# Phase-space count of grid points and the efficiency of direct-product grids

**Student:** A matrix of order $N$ has $N$ eigenvalues. Why should a vibrational calculation on a grid need more points than the number of levels I want?

**Lecturer:** Because the points and the levels are counted by two different areas in phase space. Take one coordinate $x$ on the whole real line, a constant mass $\mu$, no rotation, and the Hamiltonian

$$H=\frac{p^2}{2\mu}+V(x).\tag{1}$$

The potential is smooth, has its minimum $V=0$ at $x=0$, and rises monotonically on either side. We want the levels up to an energy $E$ that lies below the limiting values of $V$ on both sides. Then $V(x)=E$ has two solutions, the turning points $x_-<0<x_+$.

## Counting the points

**Lecturer:** Choose an interval of length $L$ that starts at $x_a$, and require the wave function to vanish at both ends. As a basis take the first $N$ normalised sine functions,

$$\phi_n(x)=\sqrt{\frac2L}\,\sin\frac{p_n(x-x_a)}{\hbar},\qquad p_n=\frac{n\pi\hbar}{L},\qquad n=1,\dots,N.\tag{2}$$

Inside the interval, $\phi_n$ is a sum of two plane waves with momenta $+p_n$ and $-p_n$, and its kinetic energy is $p_n^2/2\mu$. We say that the basis resolves a momentum $p_{\max}$ when $p_N\ge p_{\max}$. The smallest such $N$ is $Lp_{\max}/\pi\hbar$ rounded up to a whole number. In the counting formulas we leave out the rounding and write

$$N=\frac{Lp_{\max}}{\pi\hbar}.\tag{3}$$

**Student:** That counts functions. You promised points.

**Lecturer:** The two are related by an orthogonal transformation. Put $K=N+1$ and take the $N$ equally spaced interior points $x_j=x_a+jL/K$, with $j=1,\dots,N$. Define

$$U_{jn}=\sqrt{\frac LK}\,\phi_n(x_j)=\sqrt{\frac2K}\,\sin\frac{jn\pi}{K}.\tag{4}$$

With $\theta=n\pi/K$ we have $\sin(j-1)\theta+\sin(j+1)\theta=2\cos\theta\,\sin j\theta$, and $\sin j\theta$ vanishes at $j=0$ and $j=K$. So column $n$ of $U$ is an eigenvector of the symmetric matrix that has ones next to its main diagonal and zeros elsewhere. The eigenvalues $2\cos(n\pi/K)$ are all different, so the columns are orthogonal.

For their length, write $\sin^2j\theta=(1-\cos2j\theta)/2$ and sum from $j=0$ to $K-1$. The cosines are the real parts of a geometric series whose sum is zero, so the squares add up to $K/2$ and each column has unit length. Hence $U$ is orthogonal, and the values at the $N$ points carry the same information as the $N$ expansion coefficients.

We represent the potential by its values at the points, which is the defining premise of a discrete variable representation. The matrix to diagonalise is then

$$H_{jk}=\sum_{n=1}^{N}U_{jn}\,\frac{p_n^2}{2\mu}\,U_{kn}+V(x_j)\,\delta_{jk}.\tag{5}$$

**Student:** I distrust the denominator of (3). The shortest wavelength is $2\pi\hbar/p_{\max}$. Haven't you lost a factor of two?

**Lecturer:** Equation (3) gives $L/N=\pi\hbar/p_{\max}$, which is two points per shortest wavelength. The two comes from the two signs of the momentum. The grid covers a rectangle of width $L$ and height $2p_{\max}$ in the $(x,p)$ plane, and (3) is the same as $N=2Lp_{\max}/2\pi\hbar$. Each point accounts for an area $2\pi\hbar$ of that rectangle.

**Student:** And what fixes the rectangle?

**Lecturer:** The classical region $H(x,p)\le E$. Its positions run from $x_-$ to $x_+$. Its momenta obey $p^2\le2\mu[E-V(x)]$, and this bound is largest at the minimum of $V$. The smallest rectangle that contains the region therefore has

$$L=x_+-x_-,\qquad p_{\max}=\sqrt{2\mu E}.\tag{6}$$

Call the grid defined by (3) and (6) the reference grid.

**Student:** But a wave function does not stop at a turning point. You are cutting off its tails.

**Lecturer:** Equation (6) is a definition, and it makes no promise about the error of an eigenvalue. If you enlarge the length by a factor $f_x$ and the momentum range by a factor $f_p$, equation (3) multiplies the number of points by $f_xf_p$. We shall find out what such margins do by diagonalising (5) in the numerical example.

## Counting the levels

**Lecturer:** The classical region has the area

$$A(E)=2\int_{x_-}^{x_+}\sqrt{2\mu[E-V(x)]}\,dx.\tag{7}$$

Our next premise is the Bohr–Sommerfeld rule for a well with two smooth turning points, $A(E_v)=2\pi\hbar\,(v+\tfrac12)$ with $v=0,1,2,\dots$ Define $\nu(E)=A(E)/2\pi\hbar$. Since $A$ increases with $E$, level $v$ lies at or below $E$ when $v+\tfrac12\le\nu(E)$. The number of such levels is the integer part of $\nu+\tfrac12$, which differs from $\nu$ by at most one half. We use $\nu$ as the smooth count of levels.

**Student:** That rule is semiclassical. Why should I accept it as a count of quantum levels?

**Lecturer:** For a general potential it remains a premise. For the two potentials we shall use, the harmonic and the Morse potential, we will check it against the eigenvalues of the Schrödinger equation.

Define the efficiency of the reference grid as the number of levels per point. From (3), (6) and (7),

$$\eta=\frac{\nu}{N}=\frac{A}{2Lp_{\max}}=\frac1L\int_{x_-}^{x_+}\sqrt{1-\frac{V(x)}{E}}\;dx.\tag{8}$$

Both $\hbar$ and the mass have cancelled. The efficiency is the fraction of the rectangle that the classical region fills. The integrand is below one wherever $V>0$, so $\eta<1$.

**Student:** Where on the grid are the surplus points, then?

**Lecturer:** Write $p(x)=\sqrt{2\mu[E-V(x)]}$ for the local momentum. By (7), $\nu$ is the integral of $p(x)/\pi\hbar$ over the interval, whereas $N$ is the integral of the constant $p_{\max}/\pi\hbar$. The surplus per unit length is $[p_{\max}-p(x)]/\pi\hbar$. It is largest where the particle is slowest, because the spacing is set at the bottom of the well and then kept over the whole interval.

## One harmonic mode

**Lecturer:** For $V=\tfrac12\mu\omega^2x^2$ the turning points are $\pm x_0$, with $x_0=\sqrt{2E/\mu\omega^2}$. The classical region is an ellipse with semi-axes $x_0$ and $p_{\max}$, whose product is $2E/\omega$. Its area is $\pi x_0p_{\max}=2\pi E/\omega$, and the rectangle has the area $4x_0p_{\max}=8E/\omega$. Dividing each by $2\pi\hbar$ gives

$$\nu=\frac{E}{\hbar\omega},\qquad N=\frac{4E}{\pi\hbar\omega},\qquad\eta=\frac\pi4.\tag{9}$$

The condition $\nu=v+\tfrac12$ gives $E_v=\hbar\omega(v+\tfrac12)$. These are the eigenvalues of the quantum oscillator, so the first check is passed.

**Student:** Then I need $4/\pi$ points per level, whatever the energy. That is hardly a reason to look for another basis.

## Several harmonic modes

**Lecturer:** Take $D$ uncoupled harmonic modes with frequencies $\omega_1,\dots,\omega_D$, and ask for the levels whose total energy is at most $E$. A direct-product grid contains every combination of one point from each of $D$ one-dimensional grids. The classical region includes motions in which any one mode holds all the energy, so each of those grids must be the reference grid for the full energy $E$. By (9) the number of points is

$$N_D=\prod_{i=1}^{D}\frac{4E}{\pi\hbar\omega_i}=\left(\frac4\pi\right)^{D}\frac{E^D}{\prod_i\hbar\omega_i}.\tag{10}$$

For the levels we need the phase-space volume of $H\le E$. By the area of the ellipse, the states of mode $i$ with energies between $e_i$ and $e_i+de_i$ occupy an area $2\pi\,de_i/\omega_i$. The volume is therefore $\prod_i(2\pi/\omega_i)$ times the volume $S_D(E)$ of the simplex $e_i\ge0$, $\sum_ie_i\le E$.

We have $S_1(E)=E$. Fixing the energy $e$ of the last mode leaves $E-e$ for the others, so $S_D(E)=\int_0^ES_{D-1}(E-e)\,de$. If $S_{D-1}(E)=E^{D-1}/(D-1)!$, this integral is $E^D/D!$, which proves that form by induction. With one level for each volume $(2\pi\hbar)^D$,

$$\nu_D(E)=\frac{E^D}{D!\,\prod_i\hbar\omega_i}.\tag{11}$$

**Student:** You have slipped in a new assumption. One level per $(2\pi\hbar)^D$ is more than the one-dimensional rule, and (11) even counts levels below the zero-point energy.

**Lecturer:** We can bound the true count. The eigenvalues are $\sum_i\hbar\omega_iv_i+E_z$, where $E_z=\tfrac12\sum_i\hbar\omega_i$ is the zero-point energy. Let $\mathcal N(E)$ be the number of states at or below $E$, with degenerate states counted separately, and let $E\ge E_z$. Give each state the unit cube $v_i\le y_i<v_i+1$ in a space of $D$ real variables $y_i$. The cubes do not overlap, so those of the counted states have the total volume $\mathcal N(E)$.

The region $y_i\ge0$, $\sum_i\hbar\omega_iy_i\le W$ is a rescaled simplex of volume $\nu_D(W)$. Any point in a counted cube has $\sum_i\hbar\omega_iy_i<\sum_i\hbar\omega_i(v_i+1)\le E+E_z$, so the cubes lie inside the region with $W=E+E_z$. Conversely, take a point of the region with $W=E-E_z$ and round each $y_i$ down. The resulting state has an energy of at most $E$, so the cubes cover that region. Therefore

$$\left(1-\frac{E_z}{E}\right)^{D}\le\frac{\mathcal N(E)}{\nu_D(E)}\le\left(1+\frac{E_z}{E}\right)^{D}.\tag{12}$$

Both bounds tend to one when $DE_z/E$ tends to zero, and that is the limit in which we use (11). Dividing (11) by (10) gives

$$\boxed{\eta_D=\frac{\nu_D}{N_D}=\frac{(\pi/4)^D}{D!}}\tag{13}$$

The energy and all the frequencies have cancelled. Going from $D$ modes to $D+1$ multiplies the efficiency by $\pi/[4(D+1)]$.

**Student:** I would have guessed $(\pi/4)^D$, one factor for each mode. Why is that wrong?

**Lecturer:** That factor compares a product of $D$ ellipses with a product of $D$ rectangles. But the product of the ellipses allows every mode to hold the energy $E$ at the same time, so it reaches total energies up to $DE$. In the space of the mode energies it is a cube of volume $E^D$, of which we want the simplex of volume $E^D/D!$. There are thus two separate losses: $(\pi/4)^D$ from the shape of each mode's region, and $1/D!$ from the direct product.

## Potential-optimised and contracted bases

**Student:** Then I could remove the first loss by using each mode's own eigenfunctions. But I would no longer have points at which to evaluate a potential.

**Lecturer:** You can recover them. For each mode keep the $n_i$ eigenfunctions with energies up to $E$, and form the matrix of $x_i$ among them. It is real and symmetric, so an orthogonal transformation diagonalises it. Its $n_i$ eigenvalues define the points of a potential-optimised grid, and a coupling potential is represented by its values at those points, on the same premise as in (5).

Carry the one-mode Hamiltonian into the new basis by the same transformation. An orthogonal transformation preserves eigenvalues, so $n_i$ points now carry $n_i$ levels. For harmonic modes the smooth count is $n_i=E/\hbar\omega_i$. The product grid has $E^D/\prod_i\hbar\omega_i$ points, and by (11) its efficiency is $1/D!$.

**Student:** So the factorial survives, however well I treat each mode by itself.

**Lecturer:** It survives in a product of one-mode bases, since each of them has to contain the $n_i$ states that occur among the wanted levels. To reduce it, divide the modes into groups of sizes $d_1,d_2,\dots$ that add up to $D$. Diagonalise the Hamiltonian of each group, keep its states up to $E$, and form the product of these contracted bases.

By (11), group $g$ contributes $E^{d_g}/d_g!$ divided by the product of its own quanta $\hbar\omega_i$. Multiplying over the groups gives $E^D/(\prod_gd_g!\,\prod_i\hbar\omega_i)$ functions, so the efficiency is

$$\eta_{\rm contr}=\frac{\prod_gd_g!}{D!}.\tag{14}$$

Groups of one mode give back $1/D!$, and a single group of all the modes gives one. For six modes, the equally spaced product grid has 3068 points per level. The potential-optimised grid has 720, and a contraction into two groups of three has 20 functions per level. These counts rest on the premise of uncoupled harmonic modes, for which products of the retained functions are eigenfunctions of the whole Hamiltonian.

## The Morse oscillator

**Student:** A harmonic bond cannot break. What happens to $\pi/4$ near a dissociation limit?

**Lecturer:** Take the Morse potential, with well depth $D_e$ and range parameter $a$, and let $x$ be the displacement from the equilibrium bond length:

$$V=D_e\left(1-e^{-ax}\right)^2,\qquad\varepsilon=\frac{E}{D_e},\qquad\lambda=\frac{\sqrt{2\mu D_e}}{\hbar a}.\tag{15}$$

We keep $x$ on the whole real line and take $0<\varepsilon<1$. The turning points satisfy $1-e^{-ax_\pm}=\pm\sqrt\varepsilon$, so $ax_\pm=-\ln(1\mp\sqrt\varepsilon)$. Their distance is

$$L=\frac1a\ln\frac{1+\sqrt\varepsilon}{1-\sqrt\varepsilon}=\frac2a\operatorname{artanh}\sqrt\varepsilon=\frac1a\ln\frac{(1+\sqrt\varepsilon)^2}{1-\varepsilon}.\tag{16}$$

The largest momentum is $p_{\max}=\hbar a\lambda\sqrt\varepsilon$, and (3) gives

$$N=\frac{2\lambda}{\pi}\sqrt\varepsilon\,\operatorname{artanh}\sqrt\varepsilon.\tag{17}$$

For the area, differentiate (7) with respect to $\varepsilon$. The moving limits contribute nothing, because the integrand vanishes there. Substitute $w=1-e^{-ax}$, for which $dx=dw/[a(1-w)]$, and then $w=b\sin\varphi$ with $b=\sqrt\varepsilon$:

$$\frac{dA}{d\varepsilon}=\hbar\lambda\int_{-b}^{b}\frac{dw}{(1-w)\sqrt{b^2-w^2}}=\hbar\lambda\int_{-\pi/2}^{\pi/2}\frac{d\varphi}{1-b\sin\varphi}.$$

With $u=\tan(\varphi/2)$ the last integral becomes

$$\int_{-1}^{1}\frac{2\,du}{(u-b)^2+1-b^2}=\frac{2}{\sqrt{1-b^2}}\left[\arctan\sqrt{\frac{1-b}{1+b}}+\arctan\sqrt{\frac{1+b}{1-b}}\right].$$

The two arguments are positive and reciprocal, so the bracket equals $\pi/2$. Hence $dA/d\varepsilon=\pi\hbar\lambda/\sqrt{1-\varepsilon}$. Integrating from $A=0$ at $\varepsilon=0$ and dividing by $2\pi\hbar$ gives

$$\nu=\lambda\left(1-\sqrt{1-\varepsilon}\right).\tag{18}$$

**Student:** You still owe me the second check. Near dissociation the particle is slow over most of the interval, and that is where I doubt the semiclassical rule.

**Lecturer:** Put $z=2\lambda e^{-ax}$ and $s=\lambda\sqrt{1-\varepsilon}$. Since $d/dx=-az\,d/dz$, the Schrödinger equation becomes

$$\left(z\frac{d}{dz}\right)^2\psi=\left(s^2-\lambda z+\frac{z^2}{4}\right)\psi.$$

Inserting $\psi=z^se^{-z/2}f(z)$ leaves Kummer's equation,

$$zf''+(2s+1-z)f'+\left(\lambda-s-\tfrac12\right)f=0.$$

The solution that is singular at $z=0$ behaves as $z^{-2s}$, which makes $\psi$ diverge as $x\to+\infty$. The regular solution grows as $e^z$ times a power of $z$ unless its series terminates, and that growth makes $\psi$ diverge as $x\to-\infty$. The series terminates when $\lambda-s-\tfrac12$ is a whole number $v\ge0$. The bound levels are therefore

$$s_v=\lambda-v-\tfrac12>0,\qquad E_v=D_e\left(1-\frac{s_v^2}{\lambda^2}\right).\tag{19}$$

Equation (18) reads $\nu=\lambda-s$, so $\nu(E_v)=v+\tfrac12$. The Bohr–Sommerfeld rule thus gives the Schrödinger eigenvalue for every bound Morse level, including the highest.

Now divide (18) by (17):

$$\boxed{\eta=\frac{\pi\left(1-\sqrt{1-\varepsilon}\right)}{2\sqrt\varepsilon\,\operatorname{artanh}\sqrt\varepsilon}}\tag{20}$$

**Student:** I cannot tell from that whether the anharmonicity helps or hurts.

**Lecturer:** Introduce $t=(1-\sqrt{1-\varepsilon})/\sqrt\varepsilon$, whose inverse is $\sqrt\varepsilon=2t/(1+t^2)$. As $\varepsilon$ rises from zero to one, so does $t$. The double-argument formula for the hyperbolic tangent gives $\operatorname{artanh}\sqrt\varepsilon=2\operatorname{artanh}t$, and (20) becomes

$$\eta=\frac\pi4\,\frac{t}{\operatorname{artanh}t}=\frac{\pi/4}{1+t^2/3+t^4/5+\cdots}.\tag{21}$$

Every term of the denominator after the first is positive and grows with $t$. The efficiency therefore starts from the harmonic value $\pi/4$ at the bottom of the well and falls monotonically. As $\varepsilon\to1$, the count $\nu$ tends to $\lambda$ and $p_{\max}$ tends to $\hbar a\lambda$, while the last form of (16) shows that $aL$ grows as $\ln[4/(1-\varepsilon)]$. Hence

$$\eta\simeq\frac{\pi}{\ln[4/(1-\varepsilon)]}\longrightarrow0\qquad(\varepsilon\to1).\tag{22}$$

The classical area stays finite, but the rectangle becomes arbitrarily long at a finite height.

**Student:** That limit looks artificial to me. There is a last bound level, and I have no need to go above it.

**Lecturer:** Then set $E$ equal to that level. By (19) it has $0<s_v\le1$, since otherwise $v+1$ would be bound too. With $1-\varepsilon=s_v^2/\lambda^2$, equations (16) and (17) give

$$N=\frac{2\lambda}{\pi}\sqrt\varepsilon\,\ln\frac{(1+\sqrt\varepsilon)\,\lambda}{s_v}.\tag{23}$$

This is finite for any given well. But let $\lambda$ decrease towards $v+\tfrac12$. The number of bound levels stays at $v+1$, while $s_v$ tends to zero and $N$ grows without bound. The number of levels by itself therefore sets no upper limit on the size of the grid.

## A Morse model of HF near dissociation

**Lecturer:** Take the atomic masses 1.008 amu and 18.998 amu for H and F. Their product divided by their sum is the reduced mass, $\mu$ = 0.9572 amu. For the potential assume $D_e$ = 6 eV and $a$ = 2.25 Å⁻¹. These two are assumed parameters, so the results belong to the model and are not data on the real molecule.

Equation (15) gives $\lambda$ = 23.30. By (19) there are 23 bound levels. The highest has $v$ = 22 and $s_v$ = 0.798, and it is bound by $D_e-E_v$ = 7.037 meV. Setting $E=E_v$ in (16), (17) and (20) gives the reference grids for four of the levels:

| $v$ | $E_v/D_e$ | $L$ (Å) | $N$ | $\eta$ |
|---|---|---|---|---|
| 0 | 0.0425 | 0.186 | 0.639 | 0.783 |
| 10 | 0.6983 | 1.07 | 15.0 | 0.702 |
| 20 | 0.9856 | 2.50 | 41.4 | 0.496 |
| 22 | 0.9988 | 3.62 | 60.3 | 0.373 |

At the highest level the efficiency is less than half of the harmonic value $\pi/4$ = 0.785.

Compared with a harmonic mode, whose reference grid has $4/\pi$ points per level at every energy, the Morse oscillator needs more and more points per level as $E$ approaches $D_e$. The plot shows $1/\eta$ from (20), which is the same for every $\lambda$, against $1-E/D_e$ on a logarithmic axis, where the limiting form (22) is a straight line that the curve approaches towards the left. The four levels of the table are marked, from 1.28 points per level for the lowest to 2.68 for the highest.

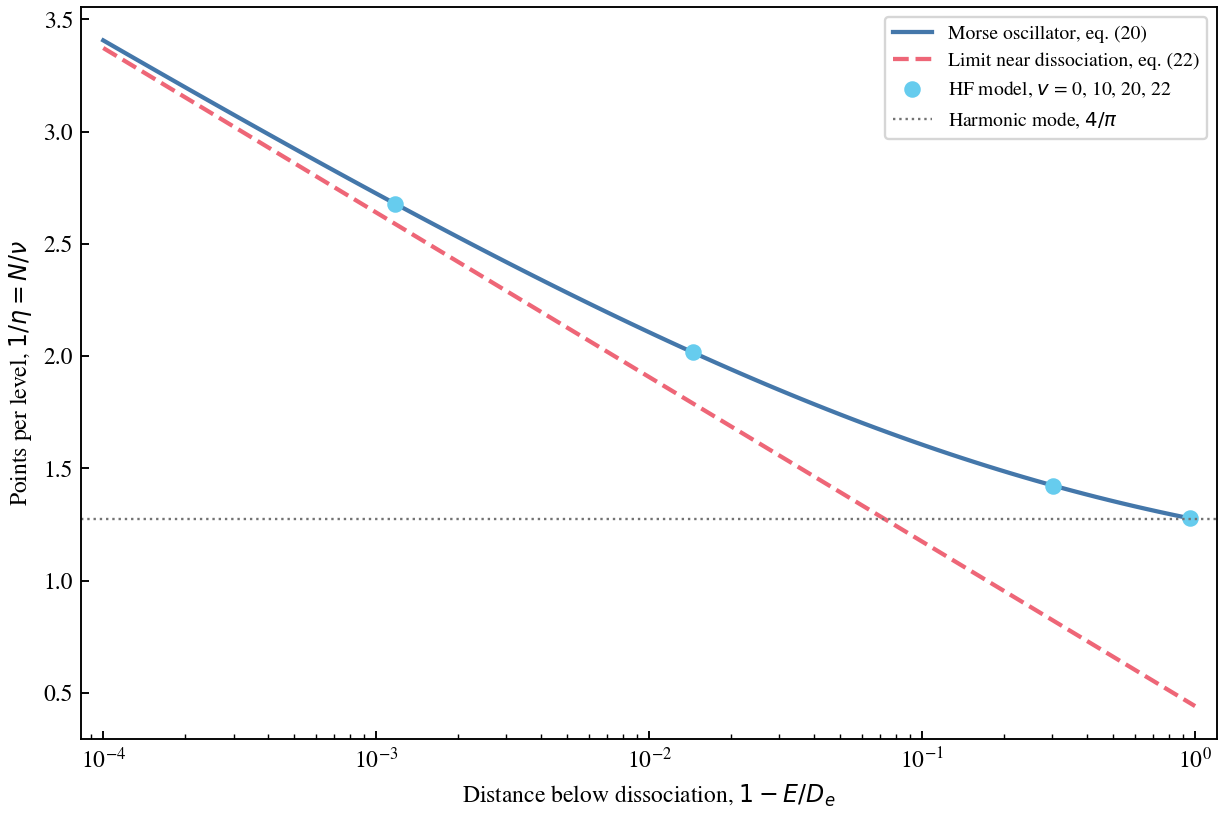

**Student:** So the count asks for 61 points, after rounding up. Now show me what the matrix (5) gives with them, and what the tails cost.

**Lecturer:** We use two intervals. The short one runs between the turning points of the highest level, from −0.308 Å to 3.31 Å. The long one extends it by 0.2 Å on the inner side and by 2 Å on the outer side. On each we take a coarse and a fine grid, diagonalise (5), and number the eigenvalues upwards from zero. The last column is $D_e$ minus the eigenvalue with $v$ = 22, so a negative entry means that it lies above the dissociation limit.

| Interval | Points | $p_N/p_{\max}$ | Binding energy (meV) |
|---|---|---|---|
| short | 61 | 1.01 | -9.453 |
| short | 91 | 1.51 | -3.254 |
| long | 98 | 1.01 | 6.189 |
| long | 146 | 1.51 | 7.031 |

The value to be reproduced is that of (19), 7.037 meV.

**Student:** The second grid has more points than your count demands, and it does not even bind the level.

**Lecturer:** It forces the wave function to vanish at the classical turning points, and its extra points go into the momentum range. The third grid has the extra length with hardly any margin in momentum. The fourth has both margins, $f_x$ = 1.61 and $f_p$ = 1.51, and it comes closest of the four, with an error of 0.072 percent in the binding energy. Its efficiency is the reference value divided by $f_xf_p$, which is 0.154.

Now keep the lowest 23 eigenvectors of that last matrix and diagonalise $x$ among them. The resulting potential-optimised grid has 23 points and carries the same 23 eigenvalues as the grid of 146 points. In a direct product of such oscillators, this reduces the number of points by a factor of 6.35 for each mode.